An empty defect orbital in a model wide-gap oxide is filled gradually, with the nuclei held still. The occupation $f$ runs from 0 to 1, and the slope of the total energy $E(f)$ is the orbital's eigenvalue $e(f)$. In exact theory $E(f)$ would be a straight line. Here the eigenvalue changes from $e_{\rm emp}$ to $e_{\rm occ}$ along a straight line plus a symmetric bulge, $4bf(1-f)$, which has height $b$ at half filling. The eigenvalues are illustrative, not those of a particular oxide. Your task is to recover the hidden $b$ from the figure.

**1. The share of exact exchange in the functional was tuned to make one end eigenvalue equal $\Delta E = E(1)-E(0)$. Which end?**

The black curve is $E(f)$ minus a straight line of slope $\Delta E$, so its own slope is $e(f)-\Delta E$. Compare how it leaves the left edge with how it reaches the right edge. It starts steeply downhill but arrives flat. Zero slope at $f=1$ means $e_{\rm occ}=\Delta E$, so the filled orbital was matched. The empty orbital's eigenvalue lies below $\Delta E$.

**2. How far apart are the two end eigenvalues?**

Go to $f=0.5$. By half filling, the symmetric bulge has added exactly half of its total energy, and the subtracted straight line removes just that half. The purple curve therefore passes through zero, and black and orange meet.

Call the gap $\Delta=e_{\rm occ}-e_{\rm emp}$. The slope of the orange curve rises evenly from $-\Delta/2$ to $+\Delta/2$. Over the first half of the filling it averages $-\Delta/4$, so the curve falls by $\Delta/4\times 1/2=\Delta/8$. The crossing lies about 17 meV below zero, which gives

$$\Delta\approx 8\times17\ \text{meV}=136\ \text{meV},$$

good to a few meV.

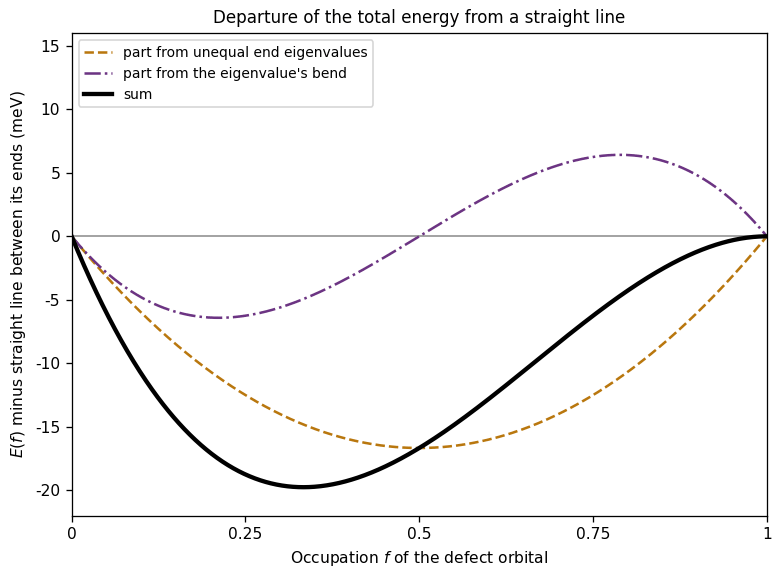

**3. What is $b$?**

Use the flat arrival at $f=1$. The orange curve climbs there with slope $+\Delta/2$, so the purple curve must descend with slope $-\Delta/2$ to cancel it.

The purple slope is the bulge minus the bulge's average, because the straight line through the end points has already been subtracted. At $f=1$ the bulge itself is zero, and the average height of a parabolic arch is two thirds of its peak. The purple slope there is therefore $-2b/3$, and

$$\frac{2b}{3}=\frac{\Delta}{2},\qquad b=\frac{3}{4}\Delta\approx 0.75\times136\ \text{meV}=102\ \text{meV}.$$

The midpoint gave $\Delta$ alone; the flat end turned it into the size of the bulge.

**4. Can the black curve's lowest point check this result? What do its position and its depth each tell you?**

The eigenvalue is quadratic in $f$, so the black curve is a cubic. It is zero at $f=0$, and it touches zero with no slope at $f=1$. Only one shape does that:

$$D(f)=-C\,f(1-f)^2 .$$

The starting slope is $-C=e_{\rm emp}-\Delta E=-\Delta$, so $C=\Delta=4b/3$. Differentiating,

$$D'(f)=-C(1-f)(1-3f),$$

which puts the minimum at $f=1/3$ whatever the value of $b$. The position therefore says nothing about the bulge's size. It tests the assumptions: a lopsided bulge, or a different tuning, would generally move the minimum.

The depth holds the size:

$$|D(1/3)|=\frac{4b}{3}\times\frac13\times\frac49=\frac{16b}{81}.$$

Read the depth of the black minimum from the vertical axis and multiply it by $81/16\approx5.1$. You should recover the $b$ of question 3 to within a few meV, this time from a different point on the curve. If $b$ were twice as large and the exchange were retuned to match the filled orbital again, the dip would be twice as deep, at the same $f$.